## The thermal scale of piezoresistance

In a semiconductor with several equivalent conduction valleys, stress can change the resistance strongly by moving electrons between valleys. Consider a model with parameters close to those of germanium: four valleys, one along each ⟨111⟩ axis, and $9.4\times10^{16}$ electrons per cm³. Along [111], electrons in the [111] valley respond with a mass of $1.55\,m_0$, those in the other three with only about $0.09\,m_0$. Tension along [111] raises the heavy valley and empties it; compression lowers it and fills it. The effective masses and the scattering time are held fixed, so only this transfer acts.

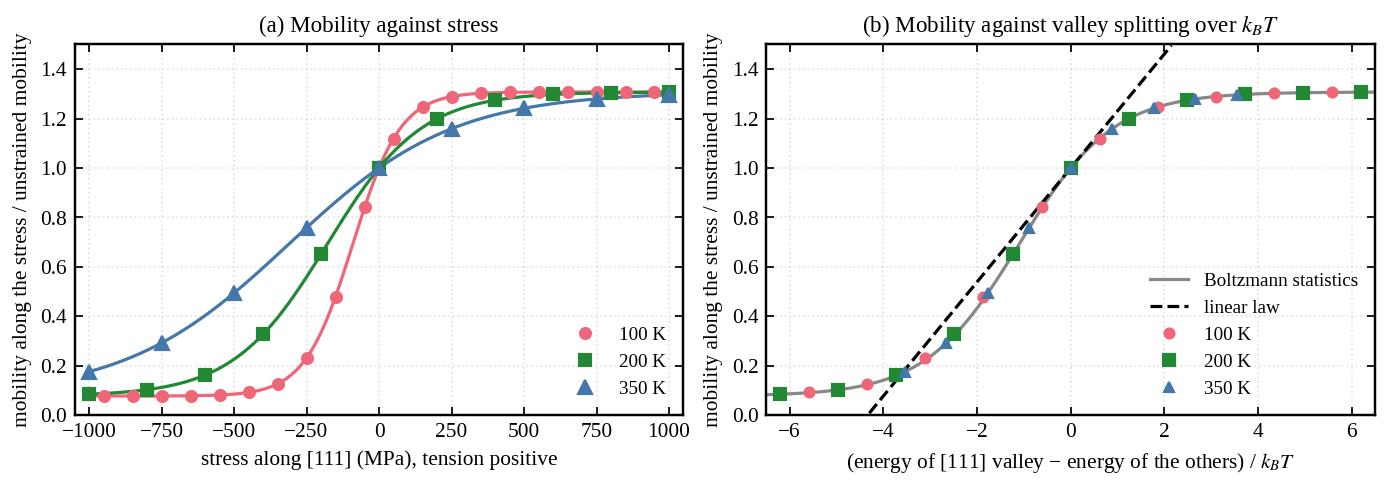

How much stress is "large"? Each MPa separates the valleys by 0.107 meV. This must be compared with the thermal energy $k_BT$, which is 8.6 meV at 100 K and 30.2 meV at 350 K. The two are equal at about 80 MPa and 280 MPa respectively. Follow the vertical line at −250 MPa in panel (a): the salmon curve has made over four fifths of its fall from 1 to the plateau near 0.08, the blue one only about a quarter.

Panel (b) measures the splitting in units of $k_BT$, and the three temperatures merge. The markers include the Pauli exclusion between electrons; the grey curve leaves it out. Their near coincidence shows that exclusion is a minor correction at this density, even at 100 K.

Three ranges follow:

- **Below about half a $k_BT$**, the linear law gives the mobility change to within some 15%.
- **Around one to three $k_BT$**, the response bends, and a constant piezoresistance coefficient no longer describes it. The dashed line does meet the curve again on the compression side, but with the wrong slope: a coincidence at one point.
- **Beyond about five $k_BT$**, extra stress does almost nothing, because the transfer is nearly complete.

Now measure how far each plateau lies from 1. The lower one is three times as far, matching the three other valleys: compression can bring in the three quarters of the electrons that start there, whereas tension can expel only the quarter that starts in the [111] valley.

The calculation behind this took 0.06 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
